# Maximum density of three-dimensional islands in extreme incomplete condensation

Dear colleague,

When most adatoms leave the substrate again and islands live on atoms that strike them directly, the peak island density follows from two quantities: the nucleation rate $J$ per bare area and the speed $G$ at which an island's edge advances. I first derive both, then the peak, and finish with numbers for a model of zinc on glass.

## Premises

1. Atoms arrive with uniform flux $F$ (atoms per area and time). The substrate is a square lattice with $N_0$ sites per area.
2. An adatom desorbs at rate $\nu e^{-E_a/k_BT}$ and hops at total rate $\nu e^{-E_d/k_BT}$. Here $E_a$ is the adsorption energy and $E_d$ the diffusion barrier. Desorption is the adatoms' one significant loss.
3. Clusters of up to $i$ atoms are dilute and in equilibrium with the adatoms. Breaking an $i$-cluster into $i$ separate adatoms costs $E_i$, so $E_i>0$ means binding and $E_1=0$. A cluster of $i+1$ atoms neither decays nor desorbs.
4. An island is a hemisphere, immobile and born with radius zero. It keeps every atom that strikes it, loses none, and receives none by surface diffusion.
5. Nucleation events are independent and uniform over the bare substrate. Islands that touch count as one patch from then on. Contact does not reshape them, and their free edges keep advancing at speed $G$.
6. $\nu$, $N_0$, the atomic volume $\Omega$ and the numerical factors $\sigma_i$ and $C_i$ introduced below do not depend on $F$ or $T$.

## Step 1: the nucleation rate

Gain $F$ and loss $n_1/\tau_a$ balance for the adatom density $n_1$, which gives

$$n_1=F\tau_a,\qquad \tau_a=\nu^{-1}e^{E_a/k_BT}.$$

For the clusters, let $z$ be the activity of the adatom gas and $-\varepsilon$ the energy of one adatom. Dilute equilibrium gives $n_1=N_0\,z\,e^{\varepsilon/k_BT}$. An $i$-cluster has energy $-(i\varepsilon+E_i)$ and $C_i$ configurations per site, so $n_i=N_0C_i\,z^i e^{(i\varepsilon+E_i)/k_BT}$. Vibrational factors are taken to be the same as for $i$ separate adatoms. Eliminating $z$ yields Walton's relation,

$$\frac{n_i}{N_0}=C_i\left(\frac{n_1}{N_0}\right)^{i}e^{E_i/k_BT}.$$

A stable nucleus forms when an adatom reaches an $i$-cluster. With a dimensionless capture number $\sigma_i$, the rate is $J=\sigma_iDn_1n_i$. On the square lattice the squared hop length is $1/N_0$, so

$$D=\frac{\nu}{4N_0}\,e^{-E_d/k_BT}.$$

Inserting $D$, $n_1$ and $n_i$, we collect $i+1$ powers of $n_1$. Each brings one factor $F$ and one factor $e^{E_a/k_BT}$:

$$J=\frac{\sigma_iC_i}{4}\,F\left(\frac{F}{\nu N_0}\right)^{i}\exp\!\left[\frac{E_i+(i+1)E_a-E_d}{k_BT}\right].$$

## Step 2: the speed of an island's edge

A hemisphere of radius $r$ has volume $\tfrac23\pi r^3$ and intercepts the flux over its base area $\pi r^2$. Hence

$$2\pi r^2\,\frac{dr}{dt}=\Omega F\,\pi r^2
\quad\Longrightarrow\quad
G=\frac{dr}{dt}=\frac{\Omega F}{2}.$$

The speed is the same for small and large islands. Seen from above, the film is a set of discs that appear at rate $J$ per bare area and all expand at speed $G$.

## Step 3: the scaling of the peak

Measure lengths in units of $\ell$ and times in units of $t_0$, where

$$\ell=\left(\frac{G}{J}\right)^{1/3},\qquad t_0=\frac{\ell}{G}=(JG^2)^{-1/3}.$$

In these units the edge speed is 1, and the nucleation rate is $J\ell^2t_0=J\ell^3/G=1$. No parameter is left in the problem. The number of separate patches per area must therefore have the form

$$n(t)=\ell^{-2}f(t/t_0)=\left(\frac{J}{G}\right)^{2/3}f(t/t_0),$$

where $f$ is one fixed function. Let $\kappa$ be its least upper bound over all times. Then

$$n_{\max}=\kappa\left(\frac{J}{G}\right)^{2/3},$$

and $\kappa$ is a pure number that depends on neither flux nor temperature.

## Step 4: bounds on the number $\kappa$

I now bracket $\kappa$, using scaled units with $s=t/t_0$.

**A device for counting.** Throw nucleation attempts at random over the whole surface, covered or not, at unit rate. An attempt on covered ground is void. We may still give it an expanding disc of its own: it starts inside the disc of a real island, both edges move at the same speed, and so it stays inside. The covered area is unchanged. For such independent attempts, the probability that a region of space and time with measure $V$ contains none is $e^{-V}$.

**Islands nucleated so far.** An attempt at time $u$ is real if no attempt at an earlier time $v$ lies within distance $u-v$. The forbidden measure is $\int_0^u\pi(u-v)^2dv=\pi u^3/3$. The number of real islands born per area up to time $s$ is therefore

$$q(s)=\int_0^s e^{-\pi u^3/3}\,du .$$

**Islands still untouched.** Take an island of age $a$, hence of radius $a$. An attempt of age $b$ has a disc of radius $b$, which overlaps the island if their distance is below $a+b$. Exempt are attempts that fell on the island itself; these have $b<a$ and distance below $a-b$.

Suppose a non-exempt attempt overlaps. If it is real, it touches our island, or has covered its site before birth. If it is void, it lies inside another real island, and the same holds for that one. So our island is real and untouched exactly when the non-exempt region is empty. Its measure is

$$\int_0^s\pi(a+b)^2db-\int_0^a\pi(a-b)^2db=\frac{\pi}{3}\left[(s+a)^3-2a^3\right].$$

Summing over ages gives the density of untouched islands,

$$p(s)=\int_0^s\exp\!\left\{-\frac{\pi}{3}\left[(s+a)^3-2a^3\right]\right\}da .$$

**The bracket.** Each untouched island is a patch, so $f\ge p$. Every other patch contains at least two of the remaining $q-p$ islands, so $f\le p+(q-p)/2$. Together,

$$p(s)\le f(s)\le \tfrac12\left[p(s)+q(s)\right].$$

Numerical maximisation over $1/5\le s\le2$ gives a largest $p$ of 0.334, at $s_p=$ 0.473, and a largest $\tfrac12(p+q)$ of 0.447, at $s=$ 0.757.

Times outside this interval cannot raise either value. For $s<1/5$, both $p$ and $q$ are at most $s$. For $s>2$, the inequality $(s+a)^3-2a^3\ge s^3$ for $0\le a\le s$ gives $p\le s\,e^{-\pi s^3/3}$, which falls with $s$. Also $q<q(\infty)=\Gamma(4/3)(3/\pi)^{1/3}$. Hence $p$ stays below 4.60 × 10⁻⁴ and $\tfrac12(p+q)$ below 0.440, each smaller than its maximum above. Therefore

$$0.334\le\kappa\le 0.447.$$

The lower bound $p(s)$ peaks first and then falls towards zero, whereas the upper bound $\tfrac12[p(s)+q(s)]$ stays close to its maximum. Both are plotted against $s=t/t_0$ in scaled units, where no parameter remains to be fixed, and the patch density $f(s)$ lies between them. The horizontal lines mark the two maxima, which bracket $\kappa$.

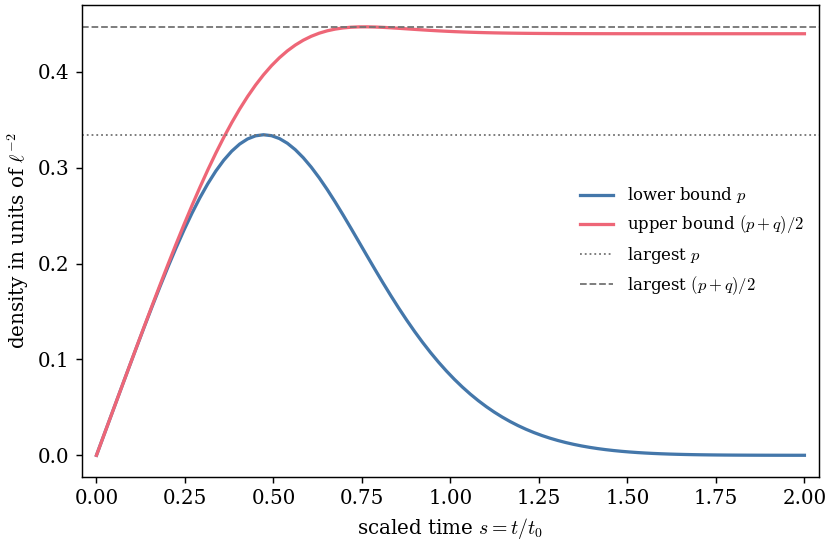

## Step 5: the result

Dividing $J$ by $G=\Omega F/2$ removes one power of $F$:

$$\frac{J}{G}=\frac{\sigma_iC_i}{2\Omega}\left(\frac{F}{\nu N_0}\right)^{i}\exp\!\left[\frac{E_i+(i+1)E_a-E_d}{k_BT}\right].$$

The peak density is then

$$\boxed{\,n_{\max}=\kappa\left(\frac{\sigma_iC_i}{2\Omega}\right)^{2/3}\left(\frac{F}{\nu N_0}\right)^{2i/3}\exp\!\left[\frac23\,\frac{E_i+(i+1)E_a-E_d}{k_BT}\right]}$$

and, by premise 6,

$$n_{\max}\propto F^{2i/3}\exp\!\left[\frac23\,\frac{E_i+(i+1)E_a-E_d}{k_BT}\right].$$

The exponent $2/3$ comes from the geometry: $J/G$ is an inverse volume, and a density per area is its power $2/3$. The diffusion barrier enters with a minus sign because slower adatoms form fewer nuclei, while the growth speed $G$ does not involve diffusion.

## Numerical illustration: a model of zinc on glass

Take a metal vapour on an amorphous oxide, set up as a model of zinc on glass. The substrate is at 300 K and the flux is 10¹⁵ cm⁻² s⁻¹. All material parameters are assumed, so the results belong to the model and not to real zinc:

| Assumed parameter | Value |
|---|---|
| Critical size $i$ | 2 |
| Adsorption energy $E_a$ | 0.3 eV |
| Diffusion barrier $E_d$ | 0.2 eV |
| Pair binding energy $E_2$ | 0.35 eV |
| Attempt frequency $\nu$ | 10¹³ s⁻¹ |
| Site density $N_0$ | 10¹⁵ cm⁻² |
| Atomic volume $\Omega$ | 0.015 nm³ |
| Capture number $\sigma_2$ | 5 |
| Pair orientations per site $C_2$ | 2 |

**Rates.** An adatom stays for $\tau_a=$ 11.0 ns, and the adatom density is 1.10 × 10⁷ cm⁻². The nucleation rate is $J=$ 1.09 × 10⁷ cm⁻² s⁻¹, and the edge speed is $G=$ 0.0750 nm/s. The natural units are $\ell=$ 88.3 nm and $t_0=$ 1180 s.

**Peak density.** The two bounds on $\kappa$ give

$$4.29 × 10⁹\ \text{cm}^{-2}\le n_{\max}\le 5.73 × 10⁹\ \text{cm}^{-2}.$$

At fixed flux, the slope of $\ln n_{\max}$ against $1/k_BT$ is $\tfrac23(E_2+3E_a-E_d)=$ 0.700 eV. At fixed temperature, doubling the flux multiplies $n_{\max}$ by $2^{4/3}=$ 2.52.

**Consistency with the premises.** I check three points at the time $s_pt_0=$ 557 s, when the untouched islands are most numerous.

- *Condensation.* Atoms stay where they strike islands, so the condensing fraction of the flux equals the covered fraction, $1-e^{-\pi s_p^3/3}$. This is 10.5 percent; the rest desorbs.
- *Diffusion to the islands.* Near a straight absorbing edge, the steady adatom density at distance $y$ solves $Dn''+F-n/\tau_a=0$. The solution is $n=F\tau_a(1-e^{-y/x_a})$ with $x_a=\sqrt{D\tau_a}$, and it feeds the edge with $Dn'(0)=Fx_a$ atoms per length and time. Relative to direct impingement on a disc of radius $r$, this is $2\pi rFx_a/(\pi r^2F)=2x_a/r$. Here $x_a=$ 1.09 nm, and the oldest islands have $r=s_p\ell=$ 41.7 nm, so the ratio is 5.24 percent for them.
- *Critical size.* If a pair breaks at the assumed rate $\nu e^{-(E_2+E_d)/k_BT}$, it does so at 5760 s⁻¹. It gains a third atom at $\sigma_2Dn_1=$ 59.8 s⁻¹. Breakup is more than twenty times faster, in keeping with pairs in equilibrium with the adatoms.